Dear colleague,

A resonance of Ps⁻ below the n = 2 threshold becomes a square-integrable eigenstate when every coordinate is multiplied by exp(iθ), provided θ lies in a certain window. I derive for you the two edges of that window, the angle at which the tail of the state is shortest, and the way these scale from one resonance to the next. Angles are in radians.

Units

Take two electrons and a positive particle, all of mass m, with Coulomb forces of strength g = e²/(4πε₀εᵣ) in a uniform medium of relative permittivity εᵣ. The motion is nonrelativistic, with no annihilation, radiation or spin-dependent force. I fix the total electron spin and take total orbital angular momentum L = 0. Let the vector r run from the positive particle to one electron, and ρ from the centre of mass of that pair to the other electron. With the overall centre of mass removed, H = T + V, where

T = −(ħ²/m)∇²(r) − (ħ²/2μ)∇²(ρ),  μ/m = 2/3,
V = −g/|r| + g/|ρ − r/2| − g/|ρ + r/2|.

The constants ħ, m and g form one length, a = ħ²/(mg), one energy, W = mg²/ħ², and no pure number. Each resonance position and width is therefore a fixed number times W, and each angle built from a ratio of energies is independent of m and εᵣ. The pair has reduced mass m/2, Bohr radius 2a and levels Eₙ = −W/(4n²), measured from complete breakup. These are the thresholds for a pair plus a free electron, and the first gap is Δ = E₂ − E₁ = 3W/16.

For Ps⁻, m is the electron mass and εᵣ = 1. Then a = 0.0529 nm, W = 27.2 eV, E₁ = −6.80 eV, E₂ = −1.70 eV and Δ = 5.10 eV. The same H describes a negative trion, two electrons and a hole, in a model semiconductor with equal isotropic masses. With an assumed m of 0.2 electron masses and an assumed εᵣ = 10, the model has a = 2.65 nm and W = 54.4 meV.

The rotated spectrum

Multiply r and ρ by exp(iθ), with 0 < θ < π/2. Since T and V are homogeneous of degrees −2 and −1,

H(θ) = exp(−2iθ)T + exp(−iθ)V.  (1)

The Aguilar-Balslev-Combes theorem requires dilation-analytic pair potentials: each must be compact relative to the pair's kinetic energy and remain so, analytically in θ, under scaling. The Coulomb potential qualifies, because it is relatively compact and scaling multiplies it by a number.

The theorem states that the bound energies and thresholds stay fixed. The continuous spectrum consists of one ray from each threshold, turned by −2θ, the phase that (1) gives to the kinetic energy of separated fragments. A resonance E = Eᵣ − iΓ/2, with lifetime τ = ħ/Γ, becomes an isolated eigenvalue with a square-integrable eigenfunction once the ray from the nearest threshold below it has swept past it. Until another ray reaches it, this eigenvalue is independent of θ. Indeed, an imaginary change of θ is a real dilation, which is unitary and moves no eigenvalue, and an analytic function that is constant along a line is constant.

For E₁ < Eᵣ < E₂ define K = Eᵣ − E₁ and B = E₂ − Eᵣ, so that K + B = Δ. The pair is neutral, so at large ρ the open channel n = 1 carries the outgoing wave exp(ikρ) and the closed channel n = 2 carries the tail exp(−κρ), with

ħ²k²/(2μ) = K − iΓ/2,  k = |k| exp(−iθc),  θc = ½ arctan(½Γ/K),
ħ²κ²/(2μ) = B + iΓ/2,  κ = |κ| exp(iδ),  δ = ½ arctan(½Γ/B).

After the rotation their moduli vary as exp(−q₁ρ) and exp(−q₂ρ), where

q₁ = |k| sin(θ − θc),  q₂ = |κ| cos(θ + δ).  (2)

Both rates are positive in the window

θc < θ < π/2 − δ.  (3)

The lower edge is the condition 2θ > arctan[Γ/(2(Eᵣ − E₁))], so the threshold you must insert is the open one, n = 1. At the upper edge the n = 2 ray reaches the resonance. The higher thresholds lie farther from Eᵣ, and their rays arrive later.

Narrow and broad resonances

The lower edge depends on the single ratio w = ½Γ/K. Expanding the arctangent gives

θc = w/2 − w³/6 + … for w ≪ 1,
θc = π/4 − 1/(2w) + … for w ≫ 1.

The crossover is at w = 1, where θc = π/8. The same expansions hold for δ with w replaced by ½Γ/B. Both angles are below π/4, so θ = π/4 lies inside (3) for any width.

Adding the two expansions, the window has the size π/2 − ΓΔ/(4KB) for Γ ≪ K, B, and shrinks as Δ/Γ for Γ ≫ Δ. It has half its full size when the two arctangents add to π/2, that is, at Γ = 2√(KB).

Small and large angles

At a small distance y inside either edge, (2) gives a tail length (1 + y²/6 + …)/y times 1/|k| at the lower edge, or times 1/|κ| at the upper one. For a narrow resonance at θ = 2θc, the open-channel length is 1/q₁ ≈ 1/(|k|θc) ≈ 2vτ, where the speed v is given by K = ½μv². This is twice the distance by which the fragments separate in one lifetime.

Across the window q₁ rises and q₂ falls, so the longer of the two tails is shortest where q₁ = q₂. To find that angle θₘ, note that k² + κ² = 2μΔ/ħ² is real, and call it p². We can then write k = p cos ζ and κ = p sin ζ with a complex angle ζ, and

q₁ − q₂ = Im[(k − iκ) exp(iθ)] = p exp(Im ζ) sin(θ − Re ζ).

The crossover from a long open tail to a long closed tail therefore lies at

θₘ = Re ζ = Re arcsin √[(B + iΓ/2)/Δ].  (4)

For Γ ≪ K, B, the term of first order in Γ is imaginary and drops out. The angle and the common tail length ℓₘ = 1/q₁ become

θₘ = arcsin √(B/Δ) + Γ²(K − B)/[32 √(K³B³)] + …,
ℓₘ = ħ √[Δ/(2μKB)] × [1 + Γ/(4√(KB)) + …].

Close below n = 2, where Γ ≪ B ≪ Δ, this gives θₘ ≈ √(B/Δ). Close above n = 1 the same expression, with K in place of B, gives π/2 − θₘ. The two regimes meet at K = B, where θₘ = π/4.

The virial relation

H(θ) is symmetric under the product (f|h) = ∫ f h d³r d³ρ, taken without complex conjugation. For a simple eigenvalue with eigenfunction ψ define

(T) = exp(−2iθ) (ψ|T|ψ)/(ψ|ψ),  (V) = exp(−iθ) (ψ|V|ψ)/(ψ|ψ).

Their sum is E. The symmetry makes this quotient stationary under changes of ψ, so differentiation acts on the explicit phases alone and gives dE/dθ = −i[2(T) + (V)]. Since E is independent of θ,

2(T) = −(V),  (T) = −E,  (V) = 2E.  (5)

In particular Im (V) = −Γ. Dimensional analysis gives the same result, because E ∝ mg² implies (V) = g ∂E/∂g = 2E.

In a fixed finite basis of real functions the derivative formula still holds, and (5) holds where the approximate eigenvalue is stationary in θ. To see the cost of missing that point, freeze one trial function with unscaled quotients T₀ and V₀. Its energy T₀ exp(−2iθ) + V₀ exp(−iθ) is stationary at the complex angle given by exp(iθₛ) = −2T₀/V₀, with the value Eₛ = −V₀²/(4T₀). At θ = θₛ + η it equals

Eₛ[1 − (1 − exp(−iη))²] = Eₛ[1 + η² − iη³ + …].

Suppose that Eₛ is the resonance energy, that Γ ≪ |Eᵣ| and that η is real. The cubic term then adds |Eᵣ|η³ to the imaginary part, and it cancels the width altogether at η ≈ ∛[Γ/(2|Eᵣ|)].

The series below n = 2

Let γ be the angle between r and ρ. For ρ ≫ r the even multipoles cancel, and with the Legendre polynomial P₃,

V = −g/r + g r cos γ/ρ² + g r³P₃(cos γ)/(4ρ⁴) + ….

As a model I keep the dipole term and the two degenerate channels of this level: the pair's s state with an outer s wave, and its p state with an outer p wave. The radial integral of r between the two pair states has magnitude 6√3 a, and the angular factor is 1/√3, so the coupling is 6ga/ρ², with its sign absorbed in the phase of the p state. The two radial functions obey

−u″ + Mu/ρ² = −κ²u,

where the matrix M has rows (0, A) and (A, 2), and A = 12μ/m = 8. Write its lower eigenvalue, 1 − √(1 + A²), as −(s² + 1/4), so that

s² = √(1 + A²) − 5/4.  (6)

The number s is real for A > 3/4. The decaying solution in this attractive channel is √ρ Z(κρ), where Z is the Macdonald function (the decaying modified Bessel function) of order is.

I use this one channel outside a radius ρ₀. The interior, including exchange and decay to n = 1, is represented by an energy-independent complex constant b, with b² + s² ≠ 0, through the condition xZ′(x)/Z(x) = b at x = κρ₀. For small x, Z is proportional to G(s) − G(−s), where

G(s) = exp[is ln(x/2)] [1 + x²/(4(1 + is)) + …]/(is)!.

At leading order the boundary condition fixes exp(2is ln x), and hence fixes ln x up to multiples of π/s. The roots are xⱼ = x₀ exp(−jπ/s), with integer j. Keeping the x² terms multiplies each root by 1 + Cxⱼ², where

C = [1 + 2(1 − b)/(b² + s²)]/[4(1 + s²)].

Since B + iΓ/2 is proportional to κ², the limit |κ|ρ₀ → 0 gives

Bⱼ + iΓⱼ/2 = (B₀ + iΓ₀/2) Q⁻ʲ,  Q = exp(2π/s).  (7)

Distances from threshold and widths thus shrink by the same factor Q, and so does the relative correction 2Cxⱼ². For A = 8, s = 2.61 and Q = 11.1, whatever the value of b.

Unequal masses bring in one pure number. If the positive particle has mass m/σ, the pair's Bohr radius is (1 + σ)a and μ = m(1 + σ)/(1 + 2σ). The dipole coupling becomes 3(1 + σ)ga/ρ², so

A = 6(1 + σ)²/(1 + 2σ) = 6 + 6σ²/(1 + 2σ).

This exceeds 3/4, so the model has a series at every mass ratio. For σ ≪ 1, A ≈ 6 + 6σ² and Q tends to 17.4. For σ ≫ 1, A ≈ 3σ + 9/2, and (6) gives ln Q ≈ [2π/√(3σ)] [1 − 13/(24σ)], so Q tends to 1 and the members crowd together. The leading terms of A in the two regimes cross at σ = 2.

Numbers

Return to σ = 1. In place of b, I assume for one member the values B₀ = 0.001 W and Γ₀ = 0.00002 W, so the positions, widths and angles that follow are the model's. With the Ps⁻ units, (4) and (7) give:

j = 0: B = 27.2 meV, Γ = 0.544 meV, τ = 1.21 ps, θc = 2.68 × 10⁻⁵, θₘ = 0.0731, ℓₘ = 1.45 nm.

j = 1: B = 2.45 meV, Γ = 0.0490 meV, τ = 13.4 ps, θc = 2.40 × 10⁻⁶, θₘ = 0.0219, ℓₘ = 4.83 nm.

j = 2: B = 0.221 meV, Γ = 0.00441 meV, τ = 149 ps, θc = 2.16 × 10⁻⁷, θₘ = 0.00658, ℓₘ = 16.1 nm.

All three lie in the regime Γ ≪ B ≪ Δ. Because Γ/B is constant along the series, they share the upper edge π/2 − δ, with δ = 0.00500. As j grows, K tends to Δ, so θc falls by a factor Q per step, while θₘ falls and ℓₘ grows by √Q = 3.33.

For j = 0, the angle 2θc exposes the resonance but leaves a tail of length 3960 nm, which is 2720 times ℓₘ. A frozen trial function for this member loses its width at the offset η = 0.0540.

The longer tail shortens roughly as 1/θ between 2θc and θₘ, stays almost level well beyond θₘ, and grows steeply near the upper edge. The curves show the larger of 1/q₁ and 1/q₂ from (2) for the three members in the Ps⁻ units, with B₀ = 0.001 W and Γ₀ = 0.00002 W held fixed. For θ well above θc they follow nearly the same open-channel line, and each leaves it at its own θₘ for a closed-channel level that rises by √Q from one member to the next.

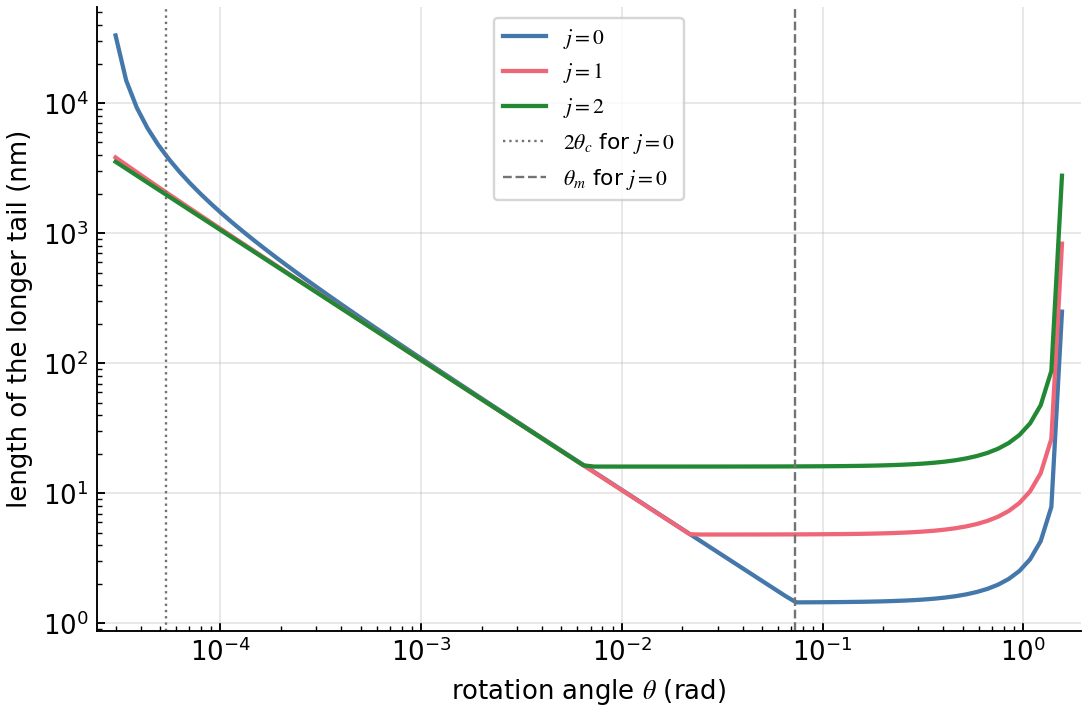

In the model semiconductor all the angles are unchanged, energies are multiplied by 0.00200 and lengths by 50. Its member j = 0 has B = 0.0544 meV, τ = 605 ps and ℓₘ = 72.7 nm.

In either system, a member lies farther below the n = 2 threshold than your energy resolution R when j < ln(B₀/R)/ln Q. Each improvement of R by the factor Q therefore separates one more member from the threshold.